A 3×3 cell of a model Pt(111) electrode carries nine dipoles on a periodic triangular lattice, each pointing up or down ($s_i=\pm1$). At fixed metal charge $Q$, the part of their energy that depends on orientation is

$$E=-\frac{vQ}{9}\sum_i s_i+J\sum_{\text{bonds}}s_is_j ,$$

where $v$ is the potential step of the fully aligned layer. The curves come from an exact sum over all dipole states at one temperature, which is withheld. The couplings $J$ are illustrative, not fitted to water on platinum.

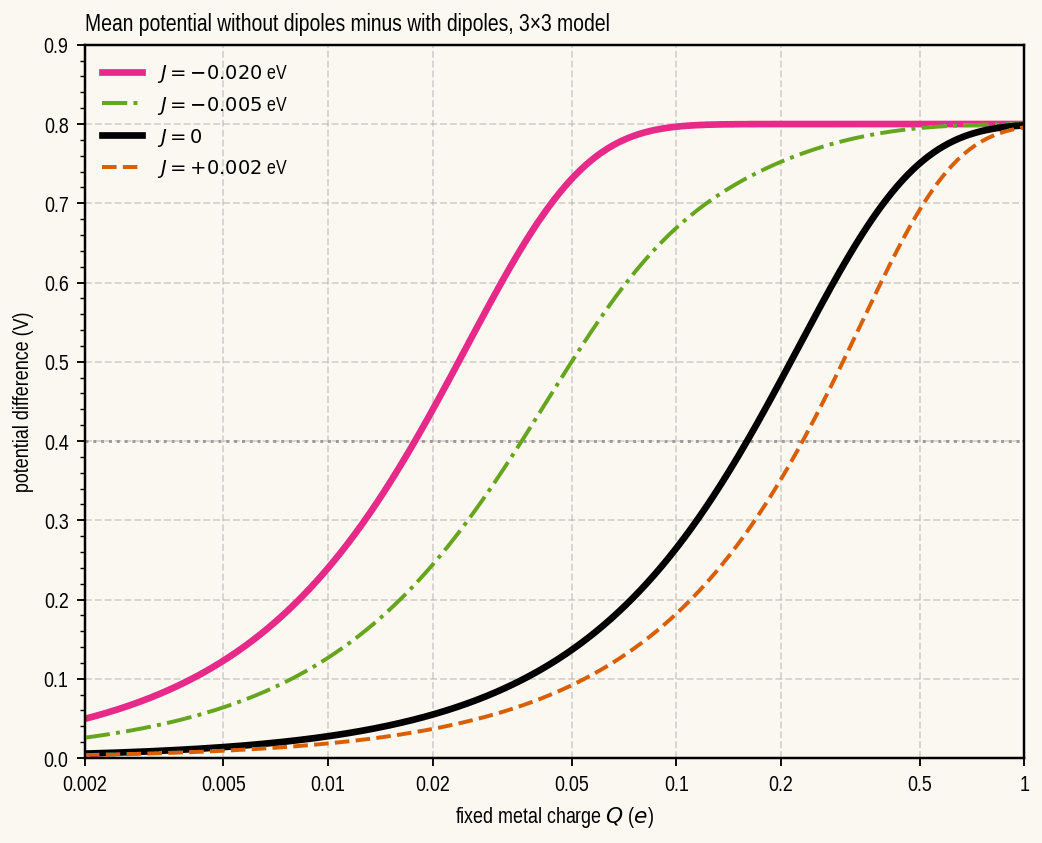

**Exercise.** Try to replace the coupled dipoles by independent rigid blocks of $m$ dipoles each, treating $m$ as a fitting number.

1. Find $m$ for the magenta curve.
2. Can one value of $m$ describe the green curve? Explain the result by considering the last dipoles to align.

**Solution.**

**1.** A block has energy $\mp mvQ/9$, so the plotted difference is

$$v\langle s\rangle=v\tanh\frac{mvQ}{9kT}.$$

On a logarithmic charge axis, changing $m$ slides the curve sideways without changing its shape. The black curve has $J=0$, hence $m=1$, and serves as the ruler; the temperature cancels.

Along the dotted line at half the plateau, black crosses at about $0.16\,e$ and magenta at about $0.018\,e$. Their ratio is 8.9, so within reading accuracy $m=9$. The horizontal distance between the two curves is the same at 0.7 V, which confirms the shape as well as the position. The whole cell reverses as a unit. This $m$ is therefore set by the cell size and is not a correlation length of the layer.

**2.** No. Compare green with black at two heights:

| Height | Green | Black | Apparent $m$ |
|---|---:|---:|---:|
| 0.4 V | $0.036\,e$ | $0.16\,e$ | 4.4 |
| 0.7 V | $0.125\,e$ | $0.39\,e$ | 3.1 |

The gap narrows towards the top, so green is not a shifted copy of black.

Near saturation, the remaining disorder consists mainly of single reversed dipoles. Each has six neighbours and costs

$$\Delta E=\frac{2vQ}{9}+12|J| .$$

Only the first term grows with charge, and it is the same as for an uncoupled dipole. Coupling makes these defects rarer, but further charge removes them at the single-dipole rate, not at the faster rate of a block. Green thus starts cooperatively and finishes one dipole at a time.

Why does magenta show no such tail? The black midpoint supplies the missing temperature. With $\tanh^{-1}(1/2)=0.549$,

$$kT=\frac{0.8\times0.16}{9\times0.549}\ \text{eV}=0.026\ \text{eV}.$$

The coupling cost $12|J|$ is 0.06 eV for green, about $2.3\,kT$, but 0.24 eV for magenta, about $9\,kT$. Single reversals are then suppressed by roughly $e^{-9}\approx10^{-4}$, too rare to bend the magenta curve visibly.